# Mobility-limited Schottky emission in a TiN/ZrO₂/TiN cell capacitor

## Problem

A DRAM capacitor has a ZrO₂ film of thickness $d$ = 8 nm between two identical TiN electrodes. The barrier from the electrode Fermi level to the conduction-band edge of the film is $\phi$ = 1.1 eV. The temperature is $T$ = 375 K and the applied voltage is $V$ = 0.8 V.

I describe the film by a model with four assumed parameters, so the results belong to this model and are not properties of real ZrO₂:

- electron mobility $\mu$ = 0.1 cm²/(V s);
- effective mass $m^*$ = 0.5 $m_e$;
- permittivity for the image force $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_r$ = 4.5;
- static relative permittivity $\varepsilon_s$ = 30.

**(a)** Derive the current density $J$ at field $F$ when transport away from the electrode is slower than thermionic injection.

**(b)** Evaluate $J$ and check that the film is in this regime.

**(c)** Find the slopes of $\ln(J/T^2)$, $\ln(J/F)$ and $\ln(J/F^{3/4})$ against $\sqrt F$ at this voltage, and the permittivity that each gives when read as the Schottky slope.

**(d)** Bound the fraction of stored charge lost in a refresh interval $t_r$ = 64 ms.

## Premises

I use SI units, with $q>0$ the elementary charge and $\phi$ an energy. The coordinate $x$ runs from the cathode into the film, energies are measured from the cathode Fermi level, and $J$ is $q$ times the electron flux along $+x$.

The film has no traps or space charge, and identical electrodes give no built-in voltage, so the applied field is uniform, $F=V/d$. Electrons obey Boltzmann statistics in a parabolic band with

$$N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

They move by drift and diffusion with constant $\mu$ and the Einstein relation $D=\mu k_BT/q$. The model has no tunnelling. I keep the image force of the cathode alone and use it down to $x=0$. At each face the electrons are in equilibrium with the adjacent electrode, which expresses the premise that injection is fast compared with transport.

## (a) The current

**Barrier.** The image attraction $q^2/[4\pi\varepsilon(2x)^2]$ and the applied field give the electron energy

$$U(x)=\phi-qFx-\frac{q^2}{16\pi\varepsilon x}.$$

Setting $U'=0$, I find a maximum of height $\phi-\Delta\phi$ at $x_m$, where

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon F}},\qquad \Delta\phi=2qFx_m=\sqrt{\frac{q^3F}{4\pi\varepsilon}}.$$

I define the reduced lowering $s$ and the Schottky slope $\beta$ by

$$s=\frac{\Delta\phi}{k_BT}=\beta\sqrt F,\qquad \beta=\frac{1}{k_BT}\sqrt{\frac{q^3}{4\pi\varepsilon}}.$$

**Transport.** For an electron density $n(x)$, diffusion and drift add to

$$J=-\mu\left(k_BT\,n'+nU'\right)=-\mu k_BT\,e^{-U/k_BT}\frac{d}{dx}\left(n\,e^{U/k_BT}\right).$$

In the steady state $J$ is independent of $x$. Equilibrium with the electrodes fixes $n\,e^{U/k_BT}$ at $N_c$ on the cathode and at $N_ce^{-qV/k_BT}$ on the anode. I multiply by $e^{U/k_BT}$ and integrate across the film:

$$J=\frac{\mu k_BT\,N_c\left(1-e^{-qV/k_BT}\right)}{\int_0^d e^{U/k_BT}\,dx}.\tag{1}$$

**The integral.** The substitution $x=x_me^t$ turns the energy into $U=\phi-\Delta\phi\cosh t$. With the modified Bessel function $K_1(s)=\int_0^\infty\cosh t\,e^{-s\cosh t}dt$, the integral to infinity is

$$\int_0^\infty e^{U/k_BT}dx=2x_mK_1(s)\,e^{\phi/k_BT}=\frac{k_BT}{qF}\,sK_1(s)\,e^{\phi/k_BT}.$$

Since $U<\phi-qFx$, the part beyond $x=d$ is a fraction smaller than

$$\delta=\frac{e^{-qV/k_BT}}{sK_1(s)}.$$

For $\delta\ll1$ and $e^{-qV/k_BT}\ll1$, I extend the integral in (1) to infinity and drop the anode term. This gives

$$\boxed{J=\frac{qN_c\mu F}{g(s)}\exp\left[-\frac{\phi-\sqrt{q^3F/4\pi\varepsilon}}{k_BT}\right],\qquad g(s)=s\,e^sK_1(s).}\tag{2}$$

I can write (2) as $J=qn_mv_D$. Here $n_m=N_ce^{-(\phi-\Delta\phi)/k_BT}$ is the equilibrium density at the barrier top, and $v_D=\mu F/g$ is the effective velocity of escape into the film.

For $s\to0$, $g\to1$ and $v_D$ is the drift velocity $\mu F$. For $s\gg1$, the large-argument form of $K_1$ gives $g\simeq\sqrt{\pi s/2}$. Since $s\propto F^{1/2}$, the prefactor of the exponential then grows as $F^{3/4}$.

**Condition for the regime.** The one-way flux of a Maxwell distribution is its density times $v_R=\sqrt{k_BT/2\pi m^*}$. Thermionic injection over the same barrier can therefore supply

$$J_{th}=qn_mv_R=\frac{qm^*k_B^2}{2\pi^2\hbar^3}\,T^2e^{-(\phi-\Delta\phi)/k_BT}.\tag{3}$$

The premise of slow transport is $J/J_{th}=v_D/v_R\ll1$, or equivalently $\mu\ll\mu_c=gv_R/F$.

## (b) Numbers

The data give the following values.

| Quantity | Value |
|---|---|
| $k_BT$ | 0.0323 eV |
| $F$ | 1.00 × 10⁶ V/cm |
| $N_c$ | 1.24 × 10¹⁹ cm⁻³ |
| $x_m$ | 0.894 nm |
| $\Delta\phi$ | 0.179 eV |
| $s$ | 5.54 |
| $g(s)$ | 3.14 |

The lowered barrier is 0.921 eV, or 28.5 times $k_BT$. The factors of (2) are then

$n_m$ = (1.24 × 10¹⁹ cm⁻³) × exp(−28.50) = 5.18 × 10⁶ cm⁻³,

$v_D$ = (0.1 cm²/(V s)) × (1.00 × 10⁶ V/cm) / 3.14 = 3.19 × 10⁴ cm/s.

Their product with the charge is

$J$ = (1.60 × 10⁻¹⁹ C) × (5.18 × 10⁶ cm⁻³) × (3.19 × 10⁴ cm/s) = **2.64 × 10⁻⁸ A/cm²**.

For the regime check I find $v_R$ = 4.25 × 10⁶ cm/s, so (3) gives $J_{th}$ = 3.53 × 10⁻⁶ A/cm². The ratio $J/J_{th}$ is 0.00749, and the assumed mobility lies far below $\mu_c$ = 13.4 cm²/(V s). The model film is thus mobility-limited.

The two terms dropped between (1) and (2) are also small: $e^{-qV/k_BT}$ = 1.8 × 10⁻¹¹ and $\delta$ = 1.4 × 10⁻⁹.

## (c) Which plot carries the Schottky slope

For the thermionic current (3), $\ln(J_{th}/T^2)$ against $\sqrt F$ is a straight line of slope $\beta$. For the mobility-limited current (2), the field dependence at fixed temperature is $J\propto F/[sK_1(s)]$. For any power $p$ I therefore have

$$\ln\frac{J}{F^p}=2(1-p)\ln s-\ln\left[sK_1(s)\right]+\text{const},$$

where the constant absorbs the units inside the logarithm. The Bessel identity $(sK_1)'=-sK_0$ gives the local slope

$$\frac{d\ln(J/F^p)}{d\sqrt F}=\beta\,r_p,\qquad r_p=\frac{K_0(s)}{K_1(s)}+\frac{2(1-p)}{s}.\tag{4}$$

At fixed $T$, the plot of $\ln(J/T^2)$ is the case $p=0$. Inserting the large-$s$ expansion of $K_0/K_1$, I obtain

$$r_p=1+\frac{3-4p}{2s}+\frac{3}{8s^2}+O(s^{-3}).$$

The leading error in the slope is $+3/(2s)$ for $p=0$ and $-1/(2s)$ for $p=1$, and it vanishes for $p=3/4$.

Compared with the Schottky slope ($r_p=1$), the slope of $\ln(J/T^2)$ is too large and that of $\ln(J/F)$ too small at every voltage shown, while that of $\ln(J/F^{3/4})$ stays close to it. The curves are $r_p$ from (4) against $V$, at fixed $d$ = 8 nm, $T$ = 375 K and $\varepsilon_r$ = 4.5, with the given $V$ = 0.8 V marked. All three approach 1 as the voltage, and with it $s$, increases.

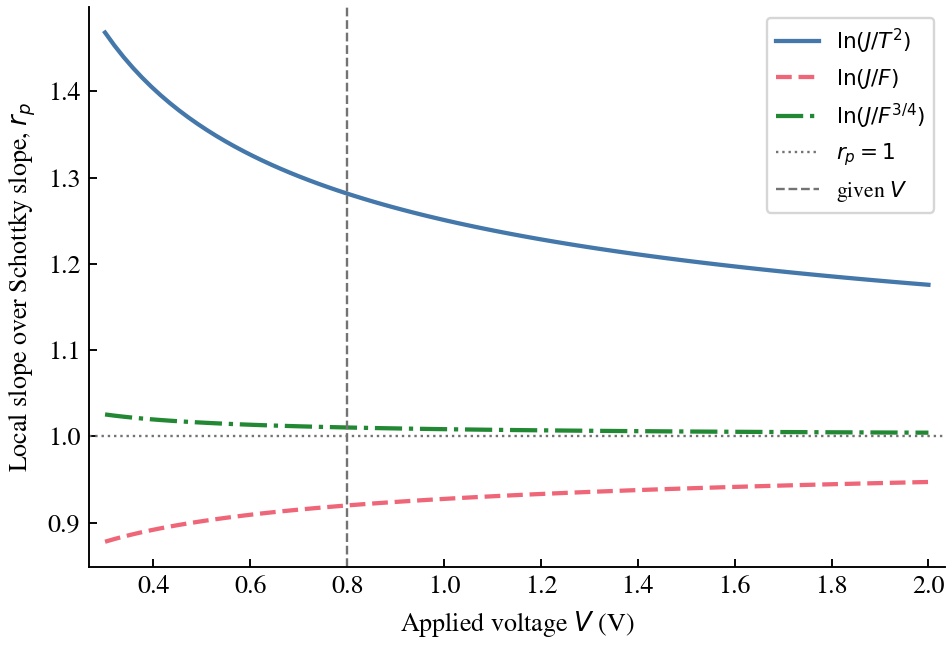

Because $\beta\propto\varepsilon^{-1/2}$, reading the slope $\beta r_p$ as the Schottky slope returns the apparent relative permittivity $\varepsilon_r/r_p^2$. With $\beta$ = 0.00554 $(\mathrm{cm/V})^{1/2}$, equation (4) gives:

| Ordinate | $r_p$ | Slope in $(\mathrm{cm/V})^{1/2}$ | Apparent $\varepsilon_r$ |
|---|---|---|---|
| $\ln(J/T^2)$ | 1.28 | 0.00709 | 2.74 |
| $\ln(J/F)$ | 0.920 | 0.00509 | 5.32 |
| $\ln(J/F^{3/4})$ | 1.01 | 0.00559 | 4.41 |

The $\ln(J/T^2)$ plot is too steep by 28 % and underestimates the assumed $\varepsilon_r$ = 4.5. The $\ln(J/F)$ plot comes closer, with a slope too small by 8.0 %. The $\ln(J/F^{3/4})$ plot is the closest of the three, with a slope too large by 1.0 %.

## (d) Charge loss

I take the capacitor to be isolated during the refresh interval, with (2) as its sole leakage current. Its stored charge per area is $\sigma=\varepsilon_s\varepsilon_0F$ = 2.66 × 10⁻⁶ C/cm², and it discharges according to $d\sigma/dt=-J$.

Equation (4) gives $r_0>0$, so $J$ falls as the field decays. The initial current therefore bounds the loss:

$\Delta\sigma/\sigma\le Jt_r/\sigma$ = (2.64 × 10⁻⁸ A/cm²) × (0.0640 s) / (2.66 × 10⁻⁶ C/cm²) = **6.37 × 10⁻⁴**.

The electrode area cancels, so the model cell loses at most 0.064 % of its charge per refresh interval through this current, whatever its area.